# The finite tip of the bremsstrahlung spectrum

An electron of kinetic energy $T$ that is deflected by a nucleus and stays unbound can radiate a photon of energy up to $T$. This upper end of the spectrum is called the tip. Its height is derived here in two ways: from capture of the electron into bound levels (radiative recombination), and from scattering between unbound states. Reversing the sign of the charge then gives the result for positrons.

## Conventions and result

We set $\hbar=c=1$. The electron mass is $m$, the fine-structure constant is $\alpha$, and $r_e=\alpha/m$. The nucleus is a fixed, unscreened point charge, so the electron's potential energy is $-Z\alpha/r$. One photon is emitted. Cross-sections are averaged over the initial spin and summed over final spins and polarisations.

The incoming electron has speed $\beta$, momentum $p$ and total energy $E=\gamma m=m+T$. The photon has momentum $\mathbf k$ and energy $\omega$. The outgoing electron has kinetic energy $\varepsilon=T-\omega$, speed $\beta_f$, momentum $p_f$ and total energy $E_f$. We abbreviate

$$\chi=\omega\frac{d\sigma}{d\omega},\quad \bar\sigma=Z^2\alpha r_e^2,\quad \kappa=Z\alpha m,\quad \eta=\frac{Z\alpha}{\beta},\quad \eta_f=\frac{Z\alpha}{\beta_f}.$$

The parameters $\eta$ and $\eta_f$ measure the strength of the Coulomb field for the incoming and the outgoing electron. At the tip $\eta_f\to\infty$, however small $Z\alpha$ is. A Schrödinger Coulomb wave of unit incident amplitude has at the nucleus a density given by the Sommerfeld factor

$$S(\eta)=\frac{2\pi\eta}{1-e^{-2\pi\eta}}.$$

The result has three parts. First, if $\sigma_n$ is the cross-section for capture into the empty shell of principal quantum number $n$, then

$$\left.\frac{d\sigma}{d\omega}\right|_{\omega\to T}=\lim_{n\to\infty}\frac{n^3\sigma_n}{(Z\alpha)^2m}.\tag{1}$$

Second, at lowest order in $\eta\ll1$,

$$\chi_{\rm tip}=4\pi Z^3\alpha^2r_e^2\,G,\qquad G=\frac{\gamma\beta B}{(\gamma-1)^2},\tag{2}$$

where

$$B=\frac43+\frac{\gamma(\gamma-2)}{\gamma+1}\Lambda,\qquad \Lambda=1-\frac{1}{2\beta\gamma^2}\ln\frac{1+\beta}{1-\beta}.$$

For $E\gg m$ we have $B/\gamma\to1$ and $G\to1$, so that $\chi_{\rm tip}=4\pi Z^3\alpha^2r_e^2$. For $\beta\ll1$ we have $B\to4/3$ and $\gamma-1\to\beta^2/2$, so that $G\to16/(3\beta^3)$.

Third, for $\beta\ll1$ and through relative order $\eta$,

$$\chi_{\rm tip}=\frac{32}{3}\frac{\bar\sigma}{\beta^2}\left(1-e^{-2\pi\eta}\right).\tag{3}$$

Both routes use one kinematic fact. The nucleus takes up the momentum $\mathbf q=\mathbf p-\mathbf k-\mathbf p_f$, and at the tip

$$q\ge p-T=m\left(1-\sqrt{\frac{1-\beta}{1+\beta}}\right).$$

This bound is of order $m\beta$. For $\eta\lesssim1$ the emission amplitude is therefore formed at distances $r\lesssim1/(m\beta)$, where $\kappa r\lesssim\eta$.

## Route A: capture into bound levels

### Joining the levels to the continuum

Near the tip the final electron is slow, and for $Z\alpha\ll1$ it obeys the Schrödinger equation. Its bound levels and their spacing are

$$\varepsilon_n=-\frac{\kappa^2}{2mn^2},\qquad \frac{d\varepsilon_n}{dn}=\frac{(Z\alpha)^2m}{n^3}.$$

Capture into shell $n$ gives a photon line at $\omega=T-\varepsilon_n$. These lines lie above the tip and crowd towards it as $n$ grows.

Write the final radial function of orbital quantum number $l$ as $Nu_l(r)$, with $u_l\to r^l$ at the origin. The radial equation gives $u_l$ as a power series whose coefficients are polynomials in the energy. For $l=0$,

$$u_0=1-\kappa r+\tfrac13(\kappa^2-m\varepsilon)r^2+\dots\tag{4}$$

In the emission region the shape $u_l$ thus passes smoothly through $\varepsilon=0$. The cross-section into the state is $N^2K_l(\varepsilon)$, where the continuous function $K_l$ contains the integral over $u_l$, the incoming wave and the photon's phase space.

It remains to compare normalisations. For hydrogen-like bound states of unit norm, and for continuum states normalised per unit energy, they are

$$N_{nl}^2=\frac{4\kappa^3}{n^3}A_l\prod_{j=1}^{l}\left(1-\frac{j^2}{n^2}\right),$$

$$N_{\varepsilon l}^2=\frac{4m\kappa}{1-e^{-2\pi\eta_f}}A_l\prod_{j=1}^{l}\left(1+\frac{j^2}{\eta_f^2}\right),\tag{5}$$

with $A_l=(2\kappa)^{2l}/[(2l+1)!]^2$ and the empty product equal to 1.

Dividing $N_{nl}^2$ by the level spacing and letting $n\to\infty$ gives $4m\kappa A_l$. Letting $\eta_f\to\infty$ in (5) gives the same value. Hence, in each partial wave, the line strength divided by the line spacing equals the continuous spectrum at the tip. Adding the partial waves gives (1).

### The capture cross-section at low energy

Take $\beta\ll1$ and $\eta\ll1$. The electric dipole emission rate is $(4\alpha/3)\omega^3|\mathbf r_{fi}|^2$. Matrix elements of the acceleration are $-\omega^2$ times those of $\mathbf r$, and the acceleration is $-Z\alpha\hat{\mathbf r}/(mr^2)$. For an incoming wave $\psi_{\mathbf p}$ of unit amplitude the flux is $\beta$, so capture into a state $\psi_n$ has the cross-section

$$\sigma=\frac{4\alpha}{3\omega\beta}\left(\frac{Z\alpha}{m}\right)^2\left|\int d^3r\,\psi_n^*\,\frac{\hat{\mathbf r}}{r^2}\,\psi_{\mathbf p}\right|^2.\tag{6}$$

Compared with an $s$ state, a state of orbital number $l$ carries the factor $(\kappa r)^l$. Its cross-section is of relative order $\eta^{2l}$, so through relative order $\eta$ the $s$ state supplies all of $\sigma_n$.

The vector $\hat{\mathbf r}$ connects an $s$ state to the $p$ wave of $\psi_{\mathbf p}$. Up to a phase this wave is $3\cos\vartheta\,F_1(\rho)/\rho$. Here $\rho=pr$, $\vartheta$ is the angle from $\mathbf p$, and $F_l$ is the regular Coulomb function of unit asymptotic amplitude. The angular integral gives $4\pi$. With (4) and $\kappa r=\eta\rho$, the integral in (6) has the magnitude $4\pi|\psi_n(0)|J/p$, where

$$J=\int_0^\infty\left(\frac1\rho-\eta\right)F_1\,d\rho+O(\eta^2).$$

Such integrals are taken with a factor $e^{-\lambda\rho}$, and $\lambda\to0$ at the end. The Coulomb functions of the attractive field satisfy

$$F_1'+\left(\frac1\rho-\eta\right)F_1=\sqrt{1+\eta^2}\,F_0,\qquad F_0''+\left(1+\frac{2\eta}{\rho}\right)F_0=0,$$

with $F_0'(0)=\sqrt{S(\eta)}$. Integrate the first relation. The term $F_1'$ contributes zero, which leaves $J=\int F_0\,d\rho+O(\eta^2)$. Integrating the second relation gives

$$\int_0^\infty F_0\,d\rho=\sqrt{S(\eta)}-2\eta\int_0^\infty\frac{F_0}{\rho}\,d\rho.$$

The last term already carries a factor $\eta$, so in it we may put $F_0=\sin\rho$, and its integral is $\pi/2$. With $\sqrt S=1+\pi\eta/2+O(\eta^2)$ we obtain

$$J=1-\frac{\pi\eta}{2}+O(\eta^2).$$

The bound-state density at the nucleus is $|\psi_n(0)|^2=N_{n0}^2/(4\pi)=\kappa^3/(\pi n^3)$. Equation (6) becomes

$$\sigma_n=\frac{64\pi}{3}\,\frac{\alpha(Z\alpha)^5m}{\omega\beta p^2n^3}\,J^2.$$

Insert this in (1) and multiply by $\omega$. The factor $n^3$ cancels, and with $p=m\beta$,

$$\chi_{\rm tip}=\frac{64\pi}{3}\frac{\bar\sigma}{\beta^2}\,\eta\left[1-\pi\eta+O(\eta^2)\right].\tag{7}$$

Since $1-e^{-2\pi\eta}=2\pi\eta\,[1-\pi\eta+O(\eta^2)]$, this is (3) to the stated order.

### The capture cross-section at any speed

A free electron cannot emit a photon, so the amplitude needs one Coulomb exchange to carry the recoil $\mathbf q$. At lowest order in $\eta$ this exchange acts on the leading terms of (4), which have the same shape for every $n$. Higher $l$ bring further powers of $\kappa r$, and the binding energy changes $\omega$ at relative order $\eta^2$. The dependence on $n$ is then that of $|\psi_n(0)|^2$:

$$\sigma_n=\sigma_1/n^3.$$

Capture into the ground state is the inverse of the photoelectric effect. Sauter's formula gives the photoelectric cross-section per $1s$ electron, for $\eta\ll1$ and $\omega=(\gamma-1)m$:

$$\sigma_{\rm ph}=2\pi Z^5\alpha^4r_e^2\,\frac{(\gamma\beta)^3}{(\gamma-1)^5}\,B.$$

Detailed balance equates the products of spin weight, squared momentum and cross-section for the two directions. The free electron has two spin states. The photon and the bound electron have two each. Thus $2p^2\sigma_1=4\omega^2\sigma_{\rm ph}$, and with $p=\gamma\beta m$,

$$\sigma_1=4\pi Z^5\alpha^4r_e^2\,\frac{\gamma\beta B}{(\gamma-1)^3}.$$

Equation (1) gives $\chi_{\rm tip}=(\gamma-1)\sigma_1/(Z\alpha)^2$, which is (2).

## Route B: scattering between unbound states

### The Born spectrum near the tip

To first order in the nuclear field, with plane waves for both electron states, the cross-section is the Bethe–Heitler formula

$$\chi_{\rm B}=\frac{Z^2\alpha^3}{4\pi^2}\frac{p_f}{p}\int d\Omega_k\,d\Omega_f\,\frac{W}{q^4},$$

$$W=4|E_f\mathbf a-E\mathbf b|^2-q^2|\mathbf a-\mathbf b|^2+\frac{2\omega^2|\mathbf p_\perp-\mathbf p_{f\perp}|^2}{DD_f}.$$

The integrals run over the directions of the photon and the outgoing electron. The mark $\perp$ denotes the component perpendicular to $\mathbf k$, and

$$D=E-\mathbf p\cdot\hat{\mathbf k},\quad D_f=E_f-\mathbf p_f\cdot\hat{\mathbf k},\quad \mathbf a=\frac{\mathbf p_\perp}{D},\quad \mathbf b=\frac{\mathbf p_{f\perp}}{D_f}.$$

For $p_f\ll m\beta$ we put $\mathbf b=0$, $E_f=D_f=m$ and $\omega=E-m$ in the integrand. Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf p$, so that $D=E(1-\beta\mu)$. Because $p^2=\omega(E+m)$, the recoil is $q^2=p^2+\omega^2-2p\omega\mu=2\omega D$. It follows that

$$\frac{W}{q^4}=\frac{p^2(1-\mu^2)}{4\omega^2}\left[\frac{4m^2}{D^4}+\frac{2\omega(\omega-m)}{mD^3}\right].$$

The direction of the outgoing electron contributes $4\pi$ and the photon's azimuth $2\pi$. The remaining integrals are

$$\int_{-1}^1\frac{(1-\mu^2)\,d\mu}{(1-\beta\mu)^4}=\frac43\gamma^4,\qquad \int_{-1}^1\frac{(1-\mu^2)\,d\mu}{(1-\beta\mu)^3}=\frac{2\gamma^2}{\beta^2}\Lambda.$$

Using $\gamma^2\beta^2=(\gamma-1)(\gamma+1)$, the square bracket weighted with $1-\mu^2$ integrates to $4B/m^2$. Collecting the factors, with $p_f=m\beta_f$, gives

$$\chi_{\rm B}=2\bar\sigma\,G\,\beta_f.\tag{8}$$

The Born spectrum vanishes at the tip, because the number of plane-wave states per unit energy is proportional to $\beta_f$.

### The Coulomb factor of the slow electron

Since $\eta_f$ grows without bound at the tip, the outgoing plane wave must be replaced by a Coulomb wave $\psi_f$. Expand it in plane waves of momentum $\mathbf s$ with coefficients $\phi(\mathbf s)$, and let $\mathcal M(\mathbf s)$ be the Born amplitude for each.

The function $\phi$ is concentrated at $s\lesssim\max(p_f,\kappa)$, while $\mathcal M$ varies on the scale $m\beta$. Components with $s\sim m\beta$ arise from a further Coulomb exchange and belong to the next order in $\eta$. At lowest order we can therefore take $\mathcal M$ out of the integral:

$$\int\frac{d^3s}{(2\pi)^3}\,\phi^*(\mathbf s)\,\mathcal M(\mathbf s)=\mathcal M(0)\,\psi_f^*(0).$$

The cross-section is multiplied by $|\psi_f(0)|^2=S(\eta_f)$. From (8),

$$\chi=2\bar\sigma G\beta_f\,S(\eta_f)=\frac{4\pi Z^3\alpha^2r_e^2\,G}{1-e^{-2\pi\eta_f}}.\tag{9}$$

The density at the nucleus grows as $1/\beta_f$ and cancels the vanishing number of states. Letting $\eta_f\to\infty$ gives (2).

### Low energy and the Elwert factor

For $\beta\ll1$, equation (8) reads $\chi_{\rm B}=(32/3)\bar\sigma\beta_f/\beta^3$. The Elwert factor is defined as

$$f_{\rm E}=\frac{S(\eta_f)}{S(\eta)}=\frac{\beta}{\beta_f}\,\frac{1-e^{-2\pi\eta}}{1-e^{-2\pi\eta_f}},$$

and the product $\chi_{\rm B}f_{\rm E}$ tends to (3) at the tip.

To justify the divisor $S(\eta)$ we use Sommerfeld's formula. It holds for nonrelativistic dipole emission between Coulomb waves, at any $\eta$ and $\eta_f$:

$$\chi=\frac{16\pi^2}{3}\frac{\bar\sigma}{\beta^2}\,\frac{X}{(e^{2\pi\eta}-1)(1-e^{-2\pi\eta_f})},\qquad X=x\frac{d|H|^2}{dx}.\tag{10}$$

Here $H={}_2F_1(i\eta,i\eta_f;1;x)$ is the hypergeometric function, and $X$ is evaluated at $x=-4\eta\eta_f/(\eta_f-\eta)^2$.

At the tip $x\to0$ while $i\eta_fx\to-4i\eta$. Term by term, the series for $H$ turns into that of Kummer's confluent function $M$:

$$H\to M(i\eta,1,-4i\eta)=1+4\eta^2+O(\eta^3),$$

$$x\frac{dH}{dx}\to4\eta^2M(1+i\eta,2,-4i\eta)=4\eta^2\left[1-2i\eta-\tfrac23\eta^2+O(\eta^3)\right].$$

Now $X=2\,\mathrm{Re}(H^*x\,dH/dx)$. It is even in $\eta$, because reversing the sign conjugates both factors. Hence

$$X_{\rm tip}=8\eta^2\left[1+\tfrac{10}{3}\eta^2+O(\eta^4)\right].$$

The tip of (10) divided by the right side of (3) is then

$$\left(\frac{\pi\eta}{\sinh\pi\eta}\right)^2\frac{X_{\rm tip}}{8\eta^2}=1+\frac{10-\pi^2}{3}\,\eta^2+O(\eta^4).\tag{11}$$

There is no term linear in $\eta$. This proves (3) through relative order $\eta$, in agreement with (7).

## Positrons on copper

For a positron the field is repulsive. We keep $\eta$ and $\eta_f$ positive and reverse their signs, and that of $\kappa$, in the formulas.

In Route A there are no bound levels to join. In (5) the factor $1/(1-e^{-2\pi\eta_f})$ becomes $1/(e^{2\pi\eta_f}-1)$, which tends to zero. The spectrum is again continuous at $\omega=T$, now with the value zero on both sides.

In Route B the Born result (8) is even in the charge, and the Coulomb factor becomes $S(-\eta_f)$. Under the premises of (9), the positron spectrum is

$$\chi_+=\frac{4\pi Z^3\alpha^2r_e^2\,G}{e^{2\pi\eta_f}-1}.$$

In Sommerfeld's formula (10) the reversal leaves $x$ unchanged and conjugates $H$, so $X$ stays the same. The denominators then fix the ratio of the positron spectrum $\chi_+$ to the electron spectrum $\chi_-$, at any $\eta$:

$$\frac{\chi_+}{\chi_-}=e^{-2\pi(\eta_f-\eta)}=\exp\left(\sqrt{\frac{\varepsilon_G}{T}}-\sqrt{\frac{\varepsilon_G}{\varepsilon}}\right),\qquad \varepsilon_G=2\pi^2(Z\alpha)^2m.\tag{12}$$

The positron spectrum thus vanishes faster than any power of the energy $\varepsilon$ left to the particle.

As an assumed model of a copper wiring line, take independent bare nuclei with $Z$ = 29, with the atomic electrons left out. The numbers below are this model's, per nucleus. They rest on $Z\alpha$ = 0.212, $\bar\sigma$ = 4.87 × 10⁻²⁵ cm² and $\varepsilon_G$ = 452 keV.

For a beam with $T$ = 10 keV, nonrelativistic kinematics gives $\beta$ = 0.198 and $\eta$ = 1.07. Since $\eta$ exceeds 1, the table is computed from (10) and (12), which involve no expansion in $\eta$.

| $\varepsilon$ (keV) | $\eta_f$ | Electron $\chi_-$ (cm²) | Positron $\chi_+$ (cm²) | $\chi_+/\chi_-$ |
|---|---|---|---|---|
| 5 | 1.51 | 1.55 × 10⁻²² | 9.59 × 10⁻²⁴ | 0.0618 |
| 2 | 2.39 | 1.40 × 10⁻²² | 3.44 × 10⁻²⁶ | 2.47 × 10⁻⁴ |
| 1 | 3.38 | 1.36 × 10⁻²² | 6.64 × 10⁻²⁹ | 4.88 × 10⁻⁷ |
| 0.5 | 4.78 | 1.34 × 10⁻²² | 9.85 × 10⁻³³ | 7.33 × 10⁻¹¹ |
| 0 | $\infty$ | 1.33 × 10⁻²² | 0 | 0 |

The electron column approaches a finite tip, while the positron column falls to zero. At the same $\eta$, the closed form (3) gives 1.33 × 10⁻²² cm² for the electron tip.

The plot below shows both spectra against $\varepsilon$ for $Z$ = 29 and $T$ = 10 keV, with the tip at the left. For comparison it includes the low-energy limit of the Born form (8), derived only for $\varepsilon\ll T$, which is the same for both charges and vanishes as $\sqrt{\varepsilon}$. The attracted electron's spectrum instead levels off close to the value (3), while the repelled positron's is already negligible well before the tip.

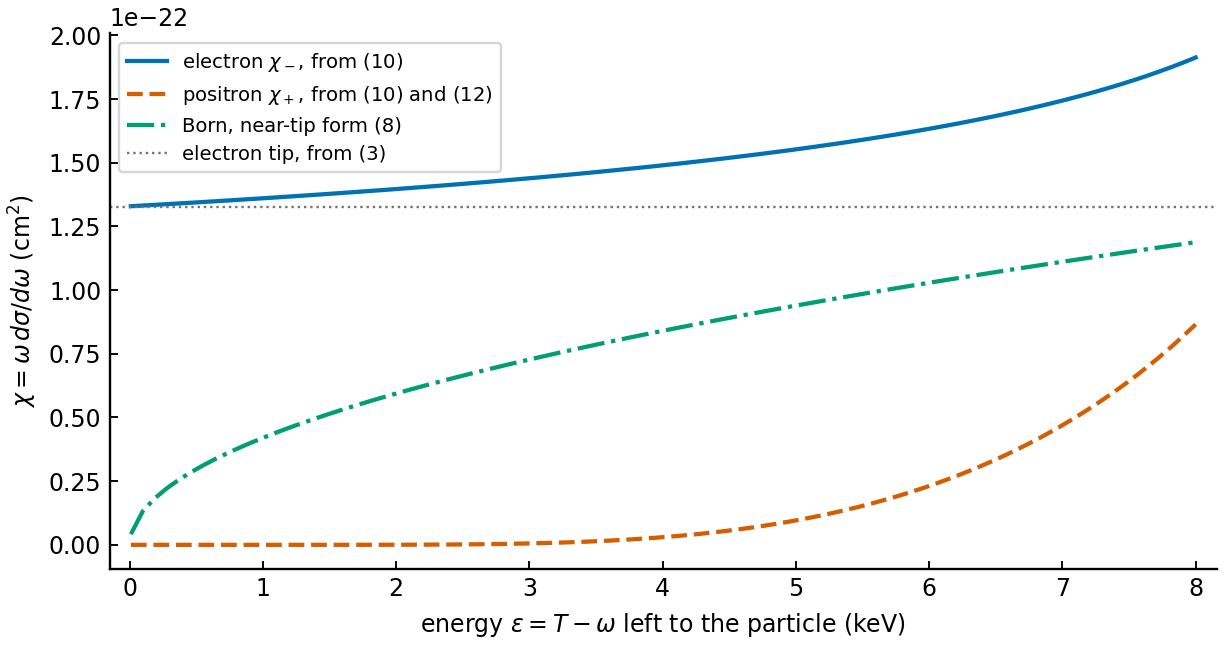

## What each route assumes

**Both routes** assume a fixed, unscreened point nucleus and the emission of a single photon. Both describe the slow final particle by a Schrödinger Coulomb wave, which requires $Z\alpha\ll1$, and both use the normalisation of that wave at the nucleus. Equation (2) requires $\eta\ll1$, which for $E\gg m$ means $Z\alpha\ll1$. Equation (3) is derived for $Z\alpha\ll\beta\ll1$.

**Route A** uses no bremsstrahlung formula. It assumes:

- The potential keeps its Coulomb form at large distances and the levels are empty, so that there is an infinite series of lines with spacing proportional to $n^{-3}$.
- The amplitude is formed at finite distances, so that $K_l$ is continuous at $\varepsilon=0$. The joining itself then holds in each partial wave with no expansion in $\eta$.
- The condition $\eta\ll1$ reduces the capture to $s$ states.
- Dipole emission applies at low energy. Sauter's formula and detailed balance apply at general speed.

**Route B** uses no bound state. It assumes:

- The exchange that carries the recoil is treated at first order, as in the Bethe–Heitler formula.
- The momentum scales are separated, with $p_f\ll m\beta$ and $\kappa\ll m\beta$. The Coulomb wave then enters through its value at the nucleus, and (9) holds at any $\eta_f$.
- At low energy Sommerfeld's formula applies. Its premises, nonrelativistic motion and dipole emission, are also those of the comparison (11) and of the positron ratio (12).